# Residual p reflectance at the Brewster angle of a weak absorber

## Question

p-polarised light of vacuum wavelength $\lambda$ = 633 nm falls from vacuum on a flat substrate of complex index $N=n+ik$. The angle of incidence, measured from the normal, is $\theta_B=\arctan n$.

The photon energy, 1.96 eV, lies above the fundamental gap of Si (1.12 eV at 300 K; compiled value, Wing 2021) and below its direct gap (3.35 eV; compiled value, Tiago 2004). We represent a silicon wafer by a weakly absorbing model substrate with assumed $n$ = 3.9 and assumed $k$ = 0.02. All numerical results below are the model's.

Call the reflectance in this arrangement $R_0$. Predict the sign and size of the response to each change, made one at a time.

- **(a)** $k$ is doubled.
- **(b)** $n$ rises by $\delta n$ = 0.04, and the angle is reset to the new Brewster angle.
- **(c)** $n$ rises by the same amount, and the angle is left as it was.
- **(d)** The angle is offset by $\Delta=\pm$0.1°.
- **(e)** The vacuum is replaced by a transparent liquid of assumed index $n_a$ = 1.3, and the angle is reset.
- **(f)** A transparent model oxide of assumed index $n_f$ = 1.5 and thickness $d$ = 1 nm covers the substrate.

## Premises

- The media are homogeneous, isotropic and non-magnetic, with sharp plane interfaces. The substrate is semi-infinite.
- The light is a plane wave with time factor $e^{-i\omega t}$, so $k>0$ means absorption.
- $n>1$ and $k\ll n-1$.
- $r$ is the ratio of reflected to incident magnetic field, and $R_p=|r|^2$.

In a medium of index $N_j$, a p wave travelling towards or into the substrate has a ratio of tangential electric to magnetic field equal to the vacuum impedance times

$$Z_j=\frac{\sqrt{N_j^2-n_a^2\sin^2\theta}}{N_j^2},$$

where the root has positive real part. Subscripts $a$, $f$, $s$ denote ambient, film and substrate. In vacuum $n_a=1$ and $Z_a=\cos\theta$. Continuity of both tangential fields at the bare surface gives the Fresnel coefficient

$$r=\frac{Z_a-Z_s}{Z_a+Z_s}.\tag{1}$$

## Expansion about the Brewster zero

Start in vacuum with $k=0$ and $\tan\theta=n$. Then

$$\cos^2\theta=\frac{1}{1+n^2},\qquad n^2-\sin^2\theta=\frac{n^4}{1+n^2},$$

so $Z_a=Z_s=(1+n^2)^{-1/2}$ and $r=0$. To first order in any departure from this point, (1) gives $r=\tfrac12\,\delta\ln(Z_a/Z_s)$. The two derivatives needed are

$$\frac{\partial}{\partial N}\ln\frac{Z_a}{Z_s}=\frac{2}{n}-\frac{n}{n^2-\sin^2\theta}=\frac{n^2-1}{n^3},$$

$$\frac{\partial}{\partial\theta}\ln\frac{Z_a}{Z_s}=-\tan\theta+\frac{\sin\theta\cos\theta}{n^2-\sin^2\theta}=-\frac{n^4-1}{n^3}.$$

Let the index move from $n$ to $n+\delta n+ik$ and the angle to $\theta_B+\Delta$, with $\Delta$ in radians, $|\delta n|\ll n-1$ and $n|\Delta|\ll1$. Then

$$r\simeq A\left[\delta n-(n^2+1)\Delta+ik\right],\qquad A=\frac{n^2-1}{2n^3}.\tag{2}$$

For $\delta n=\Delta=0$ the amplitude is $iAk$, and the residual reflectance is

$$\boxed{R_0\simeq\frac{k^2(n^2-1)^2}{4n^6}}\tag{3}$$

Reversing the sign of $k$ conjugates $r$. Hence $R_p$ is even in $k$, and the remainder in (3) is of order $k^4$.

For the model, $\theta_B$ = 75.62° and $A$ = 0.120. Equation (3) gives $R_0$ = 5.739 × 10⁻⁶; the unexpanded equation (1) gives 5.739 × 10⁻⁶.

## Prediction by reasoning

In (2), absorption supplies the imaginary part of $r$, while index and angle offsets supply the real part. A real contribution adds to $R_0$ in quadrature. An imaginary contribution interferes with the absorption term.

**(a) Larger $k$: up.** The amplitude is linear in $k$. Doubling $k$ multiplies the reflectance by 4.

**(b) Larger $n$, angle reset: slightly down.** Equation (3) holds at the new $n$. Write it as $(k/2n)^2(1-1/n^2)^2$. The first factor falls with $n$ and the second rises. Their balance is

$$S=\frac{\partial\ln R_0}{\partial\ln n}=\frac{4n^2}{n^2-1}-6=-\frac{2(n^2-3)}{n^2-1}.$$

At fixed $k$ the residual peaks at $n=\sqrt3$ and falls beyond it. The model has $S$ = −1.72, so the relative change $S\,\delta n/n$ is −1.8 %.

**(c) Larger $n$, angle fixed: up.** The Brewster angle moves away from the beam, and $r$ acquires the real part $A\,\delta n$. From (2),

$$\frac{R_p}{R_0}\simeq1+\left(\frac{\delta n}{k}\right)^2.$$

The scale for $\delta n$ is now $k$, whereas in (b) it was $n$. The same index change therefore gives a larger response, of opposite sign.

**(d) Angle offset: up on either side.** From (2),

$$\frac{R_p}{R_0}\simeq1+\left(\frac{\Delta}{\Delta_2}\right)^2,\qquad \Delta_2=\frac{k}{n^2+1}.$$

To this order the minimum stays at $\theta_B$. The reflectance doubles at an offset $\Delta_2$ = 0.0707°. The given offset exceeds this, so the reflectance more than doubles.

**(e) Immersion: down.** Dividing all indices by $n_a$ multiplies every $Z_j$ by $n_a$ and leaves (1) unchanged. So, for $k\ll n-n_a$, replace $n$ by $n/n_a$ and $k$ by $k/n_a$ in (3). At $\tan\theta=n/n_a$, here 71.57°,

$$R_p\simeq\left(\frac{k}{2n}\right)^2\left(1-\frac{n_a^2}{n^2}\right)^2,\qquad \frac{R_p}{R_0}\simeq\left(\frac{n^2-n_a^2}{n^2-1}\right)^2.$$

The ratio $k/n$ is unchanged, and the index contrast is smaller for $1<n_a<n$.

**(f) Thin oxide: up.** Summing the multiple reflections in the film gives

$$r=\frac{r_{af}+r_{fs}e^{2i\beta}}{1+r_{af}r_{fs}e^{2i\beta}},\qquad \beta=\frac{2\pi d}{\lambda}\,n_f^2Z_f,\tag{4}$$

with $r_{jl}=(Z_j-Z_l)/(Z_j+Z_l)$. Take $\beta\ll1$; here $\beta$ = 0.0114. First-order contributions add, so the film term can be found at $k=0$ and $\theta=\theta_B$. There $Z_s=Z_a$ and $r_{fs}=-r_{af}$, and (4) becomes

$$r\simeq\frac{-2i\beta\,r_{af}}{1-r_{af}^2}=i\beta\,\frac{Z_f^2-Z_a^2}{2Z_aZ_f}=i\,\frac{\pi d}{\lambda}\,\frac{(n_f^2-1)(n^2-n_f^2)}{n_f^2\sqrt{1+n^2}}.$$

This term is imaginary. For $1<n_f<n$ it has the sign of $iAk$, so the two amplitudes reinforce:

$$\frac{R_p}{R_0}\simeq\left(1+\frac{d}{d_0}\right)^2,\qquad d_0=\frac{Ak\lambda\,n_f^2\sqrt{1+n^2}}{\pi(n_f^2-1)(n^2-n_f^2)}.$$

A film of thickness $d_0$ = 0.270 nm contributes as much amplitude as the absorption. The given film is thicker, so its term dominates.

## Check by calculation

The "full" columns use (1), or (4) for the film, with complex $N$ and no expansion. Full ratios are referred to the full value of $R_0$.

| Change | Predicted $R_p/R_0$ | Full $R_p/R_0$ | Full $R_p$ |
|---|---|---|---|
| (a) $k$ doubled | 4 | 4.000 | 2.30 × 10⁻⁵ |
| (b) $n$ raised, angle reset | 0.9824 | 0.9826 | 5.64 × 10⁻⁶ |
| (c) $n$ raised, angle fixed | 5.000 | 4.957 | 2.84 × 10⁻⁵ |
| (d) angle raised | 3.001 | 3.009 | 1.73 × 10⁻⁵ |
| (d) angle lowered | 3.001 | 2.993 | 1.72 × 10⁻⁵ |
| (e) immersion, angle reset | 0.9052 | 0.9052 | 5.19 × 10⁻⁶ |
| (f) oxide film | 22.14 | 22.13 | 1.27 × 10⁻⁴ |

Every predicted sign is confirmed, and the largest relative difference between a predicted ratio and the full one is 0.87 %. The oxide gives the largest response of the set.

The figure compares the bare substrate ($n$ = 3.9, $k$ = 0.02) with the same substrate after $k$ is doubled, $n$ is raised by 0.04 or the 1 nm oxide is added, using the full (1) and (4) at angles offset by $\Delta$ from $\theta_B$ = 75.62°. Raising $n$ moves the dip by 0.14° and barely changes its depth, so (b) lies at the bottom of the shifted dip and (c) on its flank at $\Delta=0$. Doubling $k$ or adding the oxide instead lifts the minimum, which no adjustment of the angle can undo.

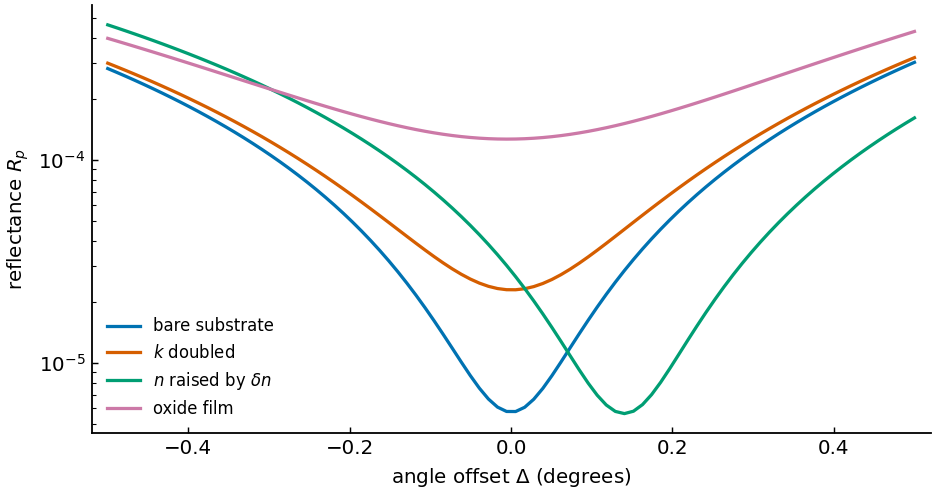

## Consequence for inferring $k$

Inverting (3) for a reflectance measured in vacuum gives an apparent value $k_{\rm app}=\sqrt{R_p}/A$. With (2) and the film term,

$$k_{\rm app}^2\simeq\left[\delta n-(n^2+1)\Delta\right]^2+k^2\left(1+\frac{d}{d_0}\right)^2.$$

To this order, an index offset, an angle offset or a film with $1<n_f<n$ each makes $k_{\rm app}$ exceed $k$. Against the model's $k$ = 0.02, the raised angle in (d) gives 0.0347 and the oxide in (f) gives 0.0941.

Adjusting the angle to minimum reflectance sets $\Delta=\delta n/(n^2+1)$ and removes the first term. The film term is imaginary and survives this adjustment, leaving $k_{\rm app}\simeq k(1+d/d_0)$.